\section*{Square-root ripening of annealed nucleation islands}

\subsection*{Statement}

Islands of one fixed shape stand on a substrate and exchange material through a uniform vapour at constant total volume. The size of an island is measured by a radius $r$. Under premises P1--P5 below, every island follows the growth law
\begin{equation}\label{eq:growth}
\frac{dr}{dt}=A\left(\frac{1}{r_c}-\frac{1}{r}\right),
\end{equation}
where $A$ is a positive constant with the dimension of area per time and the critical radius $r_c(t)$ is common to all islands. In the late stage, defined by premise P6, the critical radius, the upper limit $r_{\max}$ of the island radii and the number $N$ of islands per unit substrate area are
\begin{equation}\label{eq:main}
r_c^2=r_{c0}^2+\frac{At}{2},\qquad
r_{\max}=2r_c,\qquad
N=N_0\left(1+\frac{t}{t_0}\right)^{-3/2},
\end{equation}
with $t_0=2r_{c0}^2/A$. Time is counted from an instant at which the late stage already holds, and $r_{c0}$ and $N_0$ are the values at that instant. For $t\gg t_0$ the radii grow as $t^{1/2}$ and the density falls as $t^{-3/2}$. The scaled radius $u=r/r_c$ has the time-independent probability density
\begin{equation}\label{eq:P}
P(u)=\frac{24\,u}{(2-u)^5}\exp\left(-\frac{3u}{2-u}\right)\quad\text{for }0\le u<2,
\end{equation}
and $P(u)=0$ for $u\ge 2$. The mean radius is $\langle r\rangle=\tfrac{8}{9}r_c$, where angle brackets denote an average over the islands present at a given time.

\subsection*{Premises}

The premises are written for GaN islands annealed in hydrogen and ammonia. They set the range of validity of the result.

\begin{description}
\item[P1. Fixed shape.] An island has the volume $V=a_Vr^3$, the area $S=a_Sr^2$ exposed to the vapour, and the excess free energy $E=a_Er^2$. The last is the free energy of the exposed surface and the buried interface, less that of the substrate surface which the island covers. The three coefficients are positive constants. The volume $\Omega$ per formula unit and the bulk chemical potential $\mu_\infty$ do not depend on size. Islands neither move nor touch, and no new ones form.

\item[P2. Uniform vapour.] The temperature $T$ is constant and the vapour is an ideal gas. Gallium travels as atoms of mass $m$ and enters or leaves the solid by the reaction
\begin{equation}\label{eq:reaction}
\mathrm{Ga(g)}+\mathrm{NH_3(g)}\rightleftharpoons\mathrm{GaN(s)}+\tfrac32\,\mathrm{H_2(g)}.
\end{equation}
The partial pressures of ammonia and hydrogen are held fixed. The gallium pressure $p(t)$ is the same at every island.

\item[P3. Exchange at the island surface.] An island changes size solely through its exposed surface. The net number of formula units gained per unit area and time has the Hertz--Knudsen form
\begin{equation}\label{eq:flux}
j=\beta\,\frac{p-p_{\mathrm{eq}}(r)}{\sqrt{2\pi mk_BT}},
\end{equation}
where $p_{\mathrm{eq}}(r)$ is the gallium pressure in equilibrium with the island, $k_B$ is the Boltzmann constant and the incorporation coefficient $\beta$ is a constant with $0<\beta\le1$.

\item[P4. Linear capillarity.] The pressure $p_{\mathrm{eq}}(r)$ is taken to first order in $1/r$, and this linear form is applied to each island until it vanishes.

\item[P5. Conserved volume.] Gallium is neither supplied nor carried away, and the amount stored in the vapour is left out of the balance. The total island volume per unit substrate area is therefore a finite constant $h$, the equivalent layer thickness.

\item[P6. Late stage.] The islands are described by a continuous distribution, $n(r,t)\,dr$ being the number per unit area with radii between $r$ and $r+dr$. For $t\ge0$ this distribution is self-similar:
\begin{equation}\label{eq:ansatz}
n(r,t)=\frac{N(t)}{r_c(t)}\,P\!\left(\frac{r}{r_c(t)}\right),\qquad \int_0^\infty P(u)\,du=1 .
\end{equation}
The function $P$ is non-negative and independent of time. It is infinitely differentiable at every $u>0$, including any point at which the distribution ends.
\end{description}

\subsection*{Proof}

\paragraph{Step 1. Equilibrium pressure over an island.}
A volume increment $dV$ contains $dV/\Omega$ formula units and raises the excess free energy by $dE$. By P1 the chemical potential of an island therefore exceeds $\mu_\infty$ by
\begin{equation}\label{eq:dmu}
\Delta\mu=\Omega\,\frac{dE/dr}{dV/dr}=\frac{2a_E\Omega}{3a_Vr}.
\end{equation}
Reaction \eqref{eq:reaction} is in equilibrium with this island when $\mu_{\mathrm{Ga}}+\mu_{\mathrm{NH_3}}-\tfrac32\mu_{\mathrm{H_2}}=\mu_\infty+\Delta\mu$. Each ideal gas has $\mu_i=\mu_i^\circ+k_BT\ln(p_i/p^\circ)$, with $p^\circ$ the standard pressure. Solving for the gallium pressure gives
\begin{equation}\label{eq:peq}
p_{\mathrm{eq}}(r)=p_\infty\exp\left(\frac{\ell}{r}\right),\qquad
\ell=\frac{2a_E\Omega}{3a_Vk_BT},
\end{equation}
where $\ell$ is the capillary length and
\begin{equation}\label{eq:pinf}
p_\infty=\frac{p^\circ}{K}\,\frac{(p_{\mathrm{H_2}}/p^\circ)^{3/2}}{p_{\mathrm{NH_3}}/p^\circ}
\end{equation}
is the gallium pressure over the bulk solid. The equilibrium constant $K$ is defined by $k_BT\ln K=\mu_{\mathrm{Ga}}^\circ+\mu_{\mathrm{NH_3}}^\circ-\tfrac32\mu_{\mathrm{H_2}}^\circ-\mu_\infty$. By P1 and P2, both $\ell$ and $p_\infty$ are constant during the anneal.

\paragraph{Step 2. Growth law.}
By P4, $p_{\mathrm{eq}}=p_\infty(1+\ell/r)$. Define $r_c$ as the radius of the island that is in equilibrium with the actual vapour:
\begin{equation}\label{eq:super}
p=p_\infty\left(1+\frac{\ell}{r_c}\right).
\end{equation}
Since $p$ is uniform, $r_c$ is the same for all islands. The flux \eqref{eq:flux} becomes
\begin{equation}
j=j_0\,\ell\left(\frac1{r_c}-\frac1r\right),\qquad
j_0=\frac{\beta p_\infty}{\sqrt{2\pi mk_BT}} .
\end{equation}
The volume balance of one island, $dV/dt=\Omega Sj$, reads $3a_Vr^2\,dr/dt=\Omega a_Sr^2j$. The factor $r^2$ cancels, and \eqref{eq:growth} follows with
\begin{equation}\label{eq:A}
A=\frac{a_S}{3a_V}\,\Omega j_0\ell .
\end{equation}
Islands larger than $r_c$ grow and smaller ones shrink.

\paragraph{Step 3. The critical radius follows from conservation.}
The total volume per unit area is $h=a_VN\langle r^3\rangle$. An island disappears at zero radius and so removes no volume at that instant. Summing $3a_Vr^2\,dr/dt$ over the islands gives
\begin{equation}
\frac{dh}{dt}=3a_VAN\left(\frac{\langle r^2\rangle}{r_c}-\langle r\rangle\right).
\end{equation}
By P5 this vanishes, so
\begin{equation}\label{eq:rc}
r_c=\frac{\langle r^2\rangle}{\langle r\rangle}.
\end{equation}
The critical radius is thus positive, and through \eqref{eq:super} the island population itself sets the gallium pressure.

\paragraph{Step 4. Self-similarity makes $r_c^2$ linear in time.}
Islands move along the radius axis with the velocity \eqref{eq:growth} and are neither created nor merged. For $r>0$ their distribution obeys the continuity equation
\begin{equation}\label{eq:cont}
\frac{\partial n}{\partial t}+\frac{\partial}{\partial r}\left[A\left(\frac1{r_c}-\frac1r\right)n\right]=0 .
\end{equation}
Write $m_k=\int_0^\infty u^kP\,du$ for the moments of $P$. The form \eqref{eq:ansatz} gives $h=a_VNr_c^3m_3$. Hence $m_3$ is finite and
\begin{equation}\label{eq:N}
N=\frac{h}{a_Vm_3r_c^3}.
\end{equation}
It follows that $n=Cr_c^{-4}P(u)$ with the constant $C=h/(a_Vm_3)$. Let a dot denote $d/dt$ and a prime $d/du$. At fixed $r$ one has $\partial u/\partial t=-u\dot r_c/r_c$, so the first term of \eqref{eq:cont} is $-Cr_c^{-5}\dot r_c(4P+uP')$. The second term is $CAr_c^{-6}[(1-1/u)P]'$. Their sum vanishes when
\begin{equation}\label{eq:sep}
\frac{r_c\dot r_c}{A}\,(4P+uP')=\left[\left(1-\frac1u\right)P\right]' .
\end{equation}
The factor $4P+uP'$ cannot vanish everywhere, because $P\propto u^{-4}$ cannot be normalised. At a point where it differs from zero, \eqref{eq:sep} expresses $r_c\dot r_c/A$ through quantities that do not depend on time. This ratio is therefore a constant.

The constant is not negative: $N$ cannot increase by P1, so $r_c$ cannot decrease by \eqref{eq:N}. If it were zero, $(1-1/u)P$ would be independent of $u$ and equal to its value at $u=1$, which is zero. Then $P$ would vanish, contrary to its normalisation. The constant is thus positive and may be written $1/\lambda$. Integration of $r_c\dot r_c=A/\lambda$ gives
\begin{equation}\label{eq:lambda}
r_c^2=r_{c0}^2+\frac{2At}{\lambda},\qquad \lambda>0 .
\end{equation}

\paragraph{Step 5. First integral for the distribution.}
Multiply \eqref{eq:sep} by $\lambda$ and use $4P+uP'=3P+(uP)'$. Collecting the derivatives gives
\begin{equation}\label{eq:ode}
\left(\frac{QP}{u}\right)'=-3P,\qquad Q(u)=u^2-\lambda u+\lambda .
\end{equation}
Introduce the fraction of islands with a scaled radius above $u$,
\begin{equation}
G(u)=\int_u^\infty P(x)\,dx,\qquad G(0)=1,\qquad G'=-P .
\end{equation}
By \eqref{eq:ode}, $QP/u-3G$ is a constant. As $u\to\infty$, $G$ tends to zero and $Q/u^2$ to one, so $uP$ tends to this constant. A non-zero value would make $P$ decay as $1/u$, which is not integrable. The constant is therefore zero, and
\begin{equation}\label{eq:Gode}
QG'=-3uG .
\end{equation}
Since $Q(0)=\lambda>0$, this equation can be integrated from the origin:
\begin{equation}\label{eq:G}
G(u)=\exp\left(-3\int_0^u\frac{x\,dx}{Q(x)}\right).
\end{equation}
Equation \eqref{eq:G} holds up to the first positive zero of $Q$, or for all $u$ if there is none. Exchanging the order of integration in the definition of the moments gives, for $k\ge1$,
\begin{equation}\label{eq:mom}
m_k=k\int_0^\infty u^{k-1}G(u)\,du .
\end{equation}

\paragraph{Step 6. The value of $\lambda$.}
The discriminant of $Q$ is $\lambda(\lambda-4)$, which leaves three cases.

\emph{Case $0<\lambda<4$.} The polynomial $Q$ has no real zero, and \eqref{eq:G} holds for all $u$. At large $x$ the integrand is $1/x+O(x^{-2})$, so $u^3G$ tends to a positive constant. The integrand of $m_3$ in \eqref{eq:mom} then decays as $1/u$ and the total volume diverges. Premise P5 excludes this case.

\emph{Case $\lambda>4$.} There are two zeros $u_1<u_2$. Both are positive, because their sum and their product equal $\lambda$. The partial fractions
\begin{equation}
\frac{x}{Q(x)}=\frac{1}{u_2-u_1}\left(\frac{u_1}{u_1-x}-\frac{u_2}{u_2-x}\right)
\end{equation}
turn \eqref{eq:G} into
\begin{equation}\label{eq:family}
G=\left(1-\frac{u}{u_1}\right)^{q}\left(1-\frac{u}{u_2}\right)^{-(q+3)},\qquad q=\frac{3u_1}{u_2-u_1}>0 .
\end{equation}
Thus $G$ reaches zero at $u_1$. Being non-negative and non-increasing, it stays zero beyond that point. Let $k$ be the smallest integer not less than $q$. The $k$th derivative of $G$ tends to a non-zero value or diverges as $u$ approaches $u_1$ from below, whereas it vanishes above $u_1$. Hence $P=-G'$ is not infinitely differentiable at $u_1$, and P6 excludes this case.

\emph{Case $\lambda=4$.} Now $Q=(2-u)^2$ has a double zero. With $x/(2-x)^2=2/(2-x)^2-1/(2-x)$, the integral in \eqref{eq:G} is
\begin{equation}
\int_0^u\frac{x\,dx}{(2-x)^2}=\frac{u}{2-u}+\ln\frac{2-u}{2},
\end{equation}
and therefore
\begin{equation}\label{eq:G4}
G(u)=\left(\frac{2}{2-u}\right)^3\exp\left(-\frac{3u}{2-u}\right),\qquad 0\le u<2 .
\end{equation}
This function tends to zero as $u\to2$, so $G=0$ for $u\ge2$. Each of its derivatives is a rational function multiplied by the same exponential and also tends to zero there. The distribution is infinitely differentiable, and its third moment is finite because it occupies a bounded interval. Hence $\lambda=4$ is the one value compatible with the premises.

\paragraph{Step 7. The result.}
With $\lambda=4$, equation \eqref{eq:lambda} gives $r_c^2=r_{c0}^2+At/2=r_{c0}^2(1+t/t_0)$. The function $G$ is positive below $u=2$ and zero from there on, so $r_{\max}=2r_c$. Equation \eqref{eq:N} gives $N/N_0=(r_{c0}/r_c)^3=(1+t/t_0)^{-3/2}$. These are the three relations \eqref{eq:main}. Equation \eqref{eq:Gode} gives $P=3uG/(2-u)^2$, which with \eqref{eq:G4} is the density \eqref{eq:P}.

For the moments substitute $w=u/(2-u)$, so that $u=2w/(1+w)$, $du=2\,dw/(1+w)^2$ and $G=(1+w)^3e^{-3w}$. Equation \eqref{eq:mom} yields
\begin{align}
m_1&=2\int_0^\infty(1+w)\,e^{-3w}\,dw=\frac89,\\
m_2&=8\int_0^\infty w\,e^{-3w}\,dw=\frac89,\\
m_3&=24\int_0^\infty\frac{w^2e^{-3w}}{1+w}\,dw=24\,e^3E_1(3)-\frac{16}{3}=0.9567.
\end{align}
The last line uses $w^2/(1+w)=w-1+1/(1+w)$ and the exponential integral $E_1(z)=\int_z^\infty e^{-y}\,dy/y$. The first line gives $\langle r\rangle=\tfrac89r_c$. The equality $m_1=m_2$ shows that the solution satisfies the conservation condition \eqref{eq:rc}, which completes the proof.

\subsection*{Consequences}

\paragraph{Mean radius and width.}
Multiplying the law for $r_c^2$ by $m_1^2$ gives
\begin{equation}
\langle r\rangle^2=\langle r\rangle_0^2+\frac{32}{81}\,At .
\end{equation}
The variance of $u$ is $m_2-m_1^2=8/81$, so the standard deviation of the radii is $1/\sqrt8$ of their mean at all $t\ge0$. The fraction of islands that are growing is $G(1)=8e^{-3}=0.398$.

\paragraph{Slope of the density.}
On logarithmic axes the density in \eqref{eq:main} has the slope
\begin{equation}\label{eq:slope}
\frac{d\ln N}{d\ln t}=-\frac32\,\frac{t}{t+t_0},
\end{equation}
which is $-3/4$ at $t=t_0$ and tends to $-3/2$ at long times.

\paragraph{Lifetime of an island.}
Equation \eqref{eq:growth} and $r_c\dot r_c=A/4$ give $du/d\ln r_c=-(2-u)^2/u$ along the history of one island. Every island with $u<2$ therefore moves to smaller $u$, even while its radius is still growing. By \eqref{eq:Gode}, $d\ln G/d\ln r_c=3$ along this history, so $G(u)=G(u_0)(r_c/r_{c0})^3$ for an island that starts at $u_0$. It vanishes when $u=0$, that is when $G=1$, at the time
\begin{equation}\label{eq:life}
t_d=t_0\left[G(u_0)^{-2/3}-1\right].
\end{equation}
An island that starts at the critical radius lives for $t_d=(e^2/4-1)\,t_0$.

\paragraph{Dependence on the gas.}
At fixed temperature, incorporation coefficient and shape coefficients, equations \eqref{eq:pinf} and \eqref{eq:A} give $A\propto p_{\mathrm{H_2}}^{3/2}/p_{\mathrm{NH_3}}$. Doubling the ammonia pressure at fixed hydrogen pressure halves $A$ and doubles the time needed to pass between two given values of $r_c$.

\subsection*{Numerical illustration}

Consider a model of a GaN nucleation layer of equivalent thickness $h=10$~nm, annealed in hydrogen and ammonia at $1030\,^\circ$C, that is $T=1303$~K. The gallium atom has the mass $m=69.72$~amu. The islands are assumed to be hemispheres of surface free energy $\sigma$, with a buried interface that has the same free energy per area as the bare substrate. Then $a_V=2\pi/3$, $a_S=2\pi$ and $a_E=2\pi\sigma$, and equations \eqref{eq:peq} and \eqref{eq:A} reduce to
\begin{equation}
\ell=\frac{2\sigma\Omega}{k_BT},\qquad A=\Omega j_0\ell .
\end{equation}
By \eqref{eq:N}, the fraction of the substrate covered by islands is
\begin{equation}
\theta=\pi N\langle r^2\rangle=\frac{4h}{3m_3r_c}.
\end{equation}

The assumed parameters are $\sigma=1.5$~J/m$^2$, $\Omega=0.025$~nm$^3$, $\beta=0.5$ and, for the chosen gas mixture, $p_\infty=0.02$~Pa. The distribution is assumed to be self-similar at $t=0$, with an assumed critical radius $r_{c0}=40$~nm. The following numbers belong to this model and are not properties of GaN.

The capillary length is $\ell=4.17$~nm and the exchange flux is $j_0=87.4$~nm$^{-2}$\,s$^{-1}$. They give $A=9.11$~nm$^2$/s and $t_0=351$~s. Equation \eqref{eq:N} fixes the initial density, equation \eqref{eq:main} the evolution, and equation \eqref{eq:super} the supersaturation $p/p_\infty-1=\ell/r_c$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$t$ (s) & $r_c$ (nm) & $\langle r\rangle$ (nm) & $r_{\max}$ (nm) & $N$ ($\mu$m$^{-2}$) & $\theta$ & $\ell/r_c$\\
\hline
0 & 40.0 & 35.6 & 80.0 & 78.0 & 0.348 & 0.104\\
300 & 54.5 & 48.4 & 108.9 & 30.9 & 0.256 & 0.0765\\
900 & 75.5 & 67.1 & 151.0 & 11.6 & 0.185 & 0.0552\\
1800 & 99.0 & 88.0 & 198.0 & 5.15 & 0.141 & 0.0421\\
\hline
\end{tabular}
\end{center}

The density is halved at $t=(2^{2/3}-1)\,t_0=206$~s. By \eqref{eq:life}, an island that starts at the critical radius disappears at $t=298$~s. After $1800$~s the critical radius has grown by a factor of $2.47$, the density has fallen by a factor of $15.2$ at unchanged total volume, and the slope \eqref{eq:slope} has reached $-1.26$.

Step 7 fixes the whole size distribution $n(r,t)=(N/r_c)\,P(r/r_c)$, which is plotted for the four times of the table with $h=10$~nm, $r_{c0}=40$~nm and $A=9.11$~nm$^2$/s. Every curve has the same shape, rising linearly from $r=0$, peaking at $r_c$ and vanishing smoothly at $2r_c$. The width grows in proportion to $r_c$ while the height falls as $r_c^{-4}$, so the area under the curve, which is the density $N$, drops from $78.0$ to $5.15$~$\mu$m$^{-2}$.

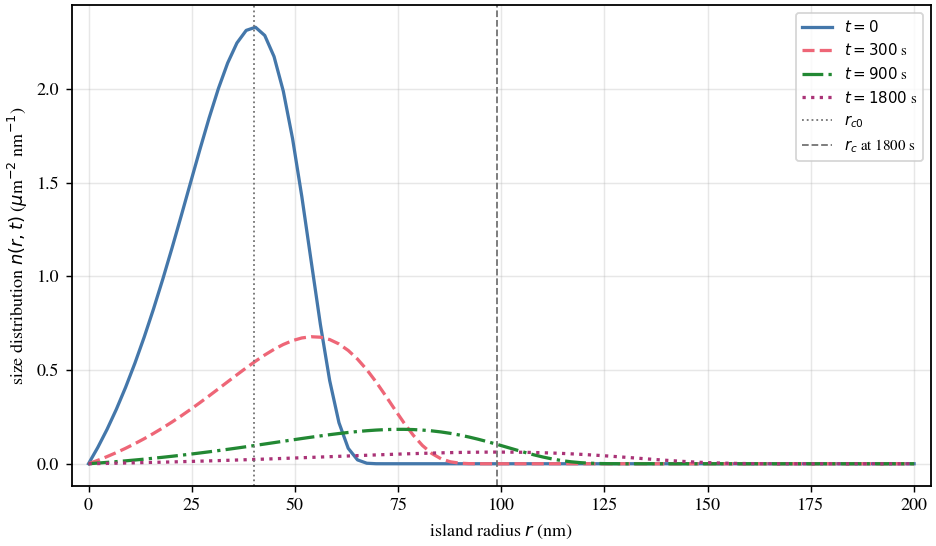

